# Core spin polarisation of lithium from the two-particle density matrix

A lithium atom has two spin-up electrons and one spin-down electron. Suppose a spin-unrestricted calculation describes it by one determinant and reports four values, but not its orbitals. How different are its two core orbitals?

The values are made for this exercise, and their errors are independent standard uncertainties. We use atomic units, with $\hbar=1$ and lengths in Bohr radii. The spin densities are $n_\uparrow$ and $n_\downarrow$.

| Quantity | Value |
|---|---|
| Exchange trace $X$, defined in (1) | -3.2 × 10⁻⁵ ± 2 × 10⁻⁶ |
| Spin-down density at the nucleus, $n_0=n_\downarrow(0)$ | 6.20 ± 0.02 |
| Tail slope $\kappa=-\lim_{r\to\infty}d\ln n_\uparrow/dr$ | 1.28 ± 0.02 |
| Contact spin density $m=n_\uparrow(0)-n_\downarrow(0)$ | 0.25 ± 0.03 |

## 1. Spin from a spin-free quantity

Let $\Psi$ be a normalised antisymmetric $N$-electron state, with $x=(\mathbf r,\sigma)$. Its spin-traced two-particle density matrix, of trace $N(N-1)$, is

$$\Gamma(\mathbf r_1,\mathbf r_2;\mathbf r_1',\mathbf r_2')=N(N-1)\sum_{\sigma_1\sigma_2}\int\Psi(\mathbf r_1\sigma_1,\mathbf r_2\sigma_2,x_3,\dots)\,\Psi^*(\mathbf r_1'\sigma_1,\mathbf r_2'\sigma_2,x_3,\dots)\,dx_3\cdots dx_N .$$

Define the exchange trace

$$X=\iint\Gamma(\mathbf r_1,\mathbf r_2;\mathbf r_2,\mathbf r_1)\,d^3r_1\,d^3r_2 .\tag{1}$$

**Predict.** The spins have been summed out. What property of $\Psi$ lets $X$ still determine $\langle S^2\rangle$?

Antisymmetry does. Dirac's identity $\mathbf s_i\cdot\mathbf s_j=\tfrac12P^\sigma_{ij}-\tfrac14$, where $P^\sigma_{ij}$ exchanges two spins, gives

$$S^2=\frac{3N}{4}+\sum_{i\ne j}\mathbf s_i\cdot\mathbf s_j=-\frac{N(N-4)}{4}+\frac12\sum_{i\ne j}P^\sigma_{ij}.$$

Exchanging both spins and positions reverses the sign of $\Psi$, so $P^\sigma_{ij}\Psi=-P^r_{ij}\Psi$, where $P^r_{ij}$ exchanges positions. Each of the $N(N-1)$ ordered pairs has $\langle P^r_{ij}\rangle=X/[N(N-1)]$. Therefore

$$\langle S^2\rangle=-\frac{N(N-4)}{4}-\frac X2 .\tag{2}$$

**Predict.** What is $X$ for a pure three-electron doublet?

It is zero, since (2) becomes $\langle S^2\rangle=\tfrac34-X/2$. Our datum gives $\langle S^2\rangle=$ 0.750016, an excess $\delta=-X/2=$ 1.6 × 10⁻⁵ over the doublet value. Three electrons have $S^2$ eigenvalues $\tfrac34$ and $\tfrac{15}4$, so the quartet weight is $\delta/3=$ 5.3 × 10⁻⁶.

## 2. A collinear determinant

Take $N_\uparrow\ge N_\downarrow$ orbitals $\phi_i^\sigma$, orthonormal within each spin. Put $\gamma_\sigma(\mathbf r,\mathbf r')=\sum_i\phi_i^\sigma(\mathbf r)\phi_i^{\sigma*}(\mathbf r')$ and $\gamma=\gamma_\uparrow+\gamma_\downarrow$. The two-particle matrix of a determinant is the antisymmetrised product of its one-particle matrices. In the spin trace the exchange term survives for equal spins:

$$\Gamma(\mathbf r_1,\mathbf r_2;\mathbf r_1',\mathbf r_2')=\gamma(\mathbf r_1,\mathbf r_1')\gamma(\mathbf r_2,\mathbf r_2')-\sum_\sigma\gamma_\sigma(\mathbf r_1,\mathbf r_2')\gamma_\sigma(\mathbf r_2,\mathbf r_1').$$

**Predict.** Which term brings overlaps between opposite spins into $X$?

The first does. With the primed arguments swapped it becomes $|\gamma(\mathbf r_1,\mathbf r_2)|^2$, while the second becomes $-\sum_\sigma n_\sigma(\mathbf r_1)n_\sigma(\mathbf r_2)$. Integration gives

$$X=N+2T-N_\uparrow^2-N_\downarrow^2,\qquad T=\sum_{ij}\left|\langle\phi_i^\uparrow|\phi_j^\downarrow\rangle\right|^2 .$$

With $S_z=(N_\uparrow-N_\downarrow)/2$, equation (2) becomes

$$\langle S^2\rangle=S_z(S_z+1)+N_\downarrow-T .\tag{3}$$

For a Kohn–Sham determinant, (3) gives the value of that determinant; the interacting state requires its own $\Gamma$ in (2). For lithium, $\delta=1-T$ is the squared norm of the part of the spin-down orbital outside the space of the spin-up orbitals.

## 3. A model with three unknowns

Assume core orbitals $a$ (up) and $b$ (down), and a valence function $f$, all normalised:

$$a=\sqrt{\frac{\zeta_a^3}{\pi}}\,e^{-\zeta_ar},\qquad b=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad f=\sqrt{\frac{\eta^5}{3\pi}}\,r\,e^{-\eta r}.$$

Write $\zeta_a=\zeta e^t$, so that $t$ measures the core polarisation, and assume $|t|\ll1$ and $\eta<\zeta_a$. The unknowns are $\zeta$, $\eta$ and $t$. With $\rho=\eta/\zeta$, the radial integrals give

$$c=\langle a|b\rangle=\frac1{\cosh^3(t/2)},\qquad p=\langle f|b\rangle=\frac{8\sqrt3\,\rho^{5/2}}{(1+\rho)^4},\qquad p_a=\langle f|a\rangle=p(\rho e^{-t}).$$

The second spin-up orbital, orthogonal to $a$, is $w=(f-p_aa)/\sqrt{1-p_a^2}$.

**Predict.** Which two unknowns follow without using $X$?

The spin-down density is $b^2$, so $n_0=\zeta^3/\pi$. The spin-up density $a^2+w^2$ decays as $r^2e^{-2\eta r}$, so $\kappa=2\eta$. Hence $\zeta=$ 2.691, $\eta=$ 0.64 and $\rho=$ 0.238.

## 4. Inverting the spin excess

Since $T=\langle a|b\rangle^2+\langle w|b\rangle^2$,

$$\delta=1-c^2-\frac{(p-c\,p_a)^2}{1-p_a^2}.\tag{4}$$

**Predict.** At what order in $t$ does $\delta$ begin, and can it fix the sign of $t$?

The excess is non-negative and vanishes at $t=0$, so it has no linear term. Define

$$q=\rho\frac{dp}{d\rho}=p\,\frac{5-3\rho}{2(1+\rho)} .$$

Then $1-c^2=\tfrac34t^2+O(t^4)$ and $p-cp_a=qt+O(t^2)$, which gives

$$\delta=Kt^2+O(t^3),\qquad K=\frac34-\frac{q^2}{1-p^2},\qquad |t|\simeq\sqrt{\frac{-X}{2K}} .\tag{5}$$

Here $K=$ 0.668 and $|t|\simeq$ 0.004893. Solving (4) numerically gives two roots near zero, $t_+=$ 0.004891 and $t_-=$ −0.004894. Both reproduce $X$, so the sign remains open.

## 5. Carrying the errors through

We propagate errors linearly, taking each uncertainty $u$ in $X$, $n_0$ and $\kappa$ as small against its datum. From section 3,

$$\frac{d\zeta}{\zeta}=\frac{dn_0}{3n_0},\qquad\frac{d\eta}{\eta}=\frac{d\kappa}{\kappa},\qquad\frac{d\rho}{\rho}=\frac{d\kappa}{\kappa}-\frac{dn_0}{3n_0}.$$

**Predict.** The relative uncertainty of $X$ is 6.2 percent. How much of it reaches $t$?

Half of it does, because of the square root. Logarithmic differentiation of (5) gives, to leading order in $t$,

$$\frac{dt}{t}=\frac12\frac{dX}{X}-\frac g2\left(\frac{d\kappa}{\kappa}-\frac{dn_0}{3n_0}\right),\tag{6}$$

where

$$g=\frac{d\ln K}{d\ln\rho}=-\frac{2q^2}{K(1-p^2)}\left[\frac{q}{p(1-p^2)}-\frac{8\rho}{(5-3\rho)(1+\rho)}\right].$$

With $g=$ −0.347, the contributions to $u(t)/|t|$ are 3.1 percent from $X$, 0.27 percent from $\kappa$ and 0.019 percent from $n_0$. Independent errors add in quadrature, giving 3.1 percent, dominated by $X$.

Omitting the valence overlap from $T$ would replace $K$ by $\tfrac34$. That would lower $|t|$ by 5.6 percent, more than its uncertainty.

## 6. Choosing the sign

**Predict.** Why can the contact spin density separate the two roots?

It has a term linear in $t$. Since $f(0)=0$, we have $w(0)^2=a(0)^2p_a^2/(1-p_a^2)$, and so

$$n_\uparrow(0)=\frac{n_0e^{3t}}{1-p_a^2},\qquad m=n_\uparrow(0)-n_0 .\tag{7}$$

Put $h=2p_aq_a/(1-p_a^2)$ with $q_a=q(\rho e^{-t})$. Differentiating (7) gives

$$dm=m\frac{dn_0}{n_0}+n_\uparrow(0)\left[(3-h)\,dt+h\frac{d\rho}{\rho}\right].$$

The errors of $t$ and $\rho$ are correlated, so we insert (6) to return to the independent data:

$$dm=\frac{n_\uparrow(0)(3-h)t}{2}\frac{dX}{X}+B\frac{d\kappa}{\kappa}+\left(m-\frac B3\right)\frac{dn_0}{n_0},\qquad B=n_\uparrow(0)\left[h-\frac{(3-h)gt}{2}\right].$$

Adding these three contributions in quadrature gives the uncertainty of each prediction. The last column below divides the distance from the reported $m$ by the combined uncertainty of prediction and datum.

| Root | Predicted $m$ | Distance in standard uncertainties |
|---|---|---|
| $t_+$ | 0.260 ± 0.010 | 0.3 |
| $t_-$ | 0.079 ± 0.010 | 5.4 |

The data select $t_+$. Within the assumed determinant, the inferred parameters are

- $\zeta=$ 2.691 ± 0.003,
- $\eta=$ 0.64 ± 0.01,
- $t=$ 0.00489 ± 0.00015.

The model's spin-up core orbital is thus more compact than its spin-down partner. Setting $t=0$ in (7) at the same $\zeta$ and $\eta$ would give $m=$ 0.169, so core polarisation supplies 35 percent of the model's contact spin density. It does so with a quartet weight of just 5.3 × 10⁻⁶, because the change in $m$ is of first order in $t$ and the spin excess is of second order.

Why can $m$ fix the sign of $t$ when $\delta$ cannot? The plot shows $\delta$ from (4) and $m$ from (7) against $t$ at fixed $\zeta=$ 2.691 and $\eta=$ 0.64, each divided by the value the data give for it. The nearly parabolic $\delta$ reaches that value at both roots, whereas the nearly linear $m$ gives a ratio of 0.32 at $t_-$ and 1.04 at $t_+$, so only $t_+$ agrees with the reported $m$ within its uncertainty of 12 percent.

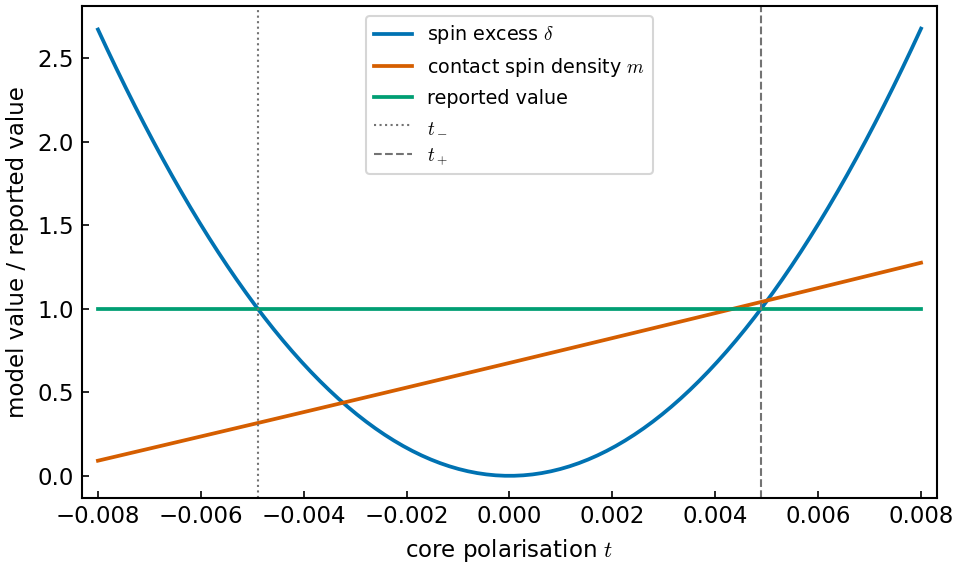

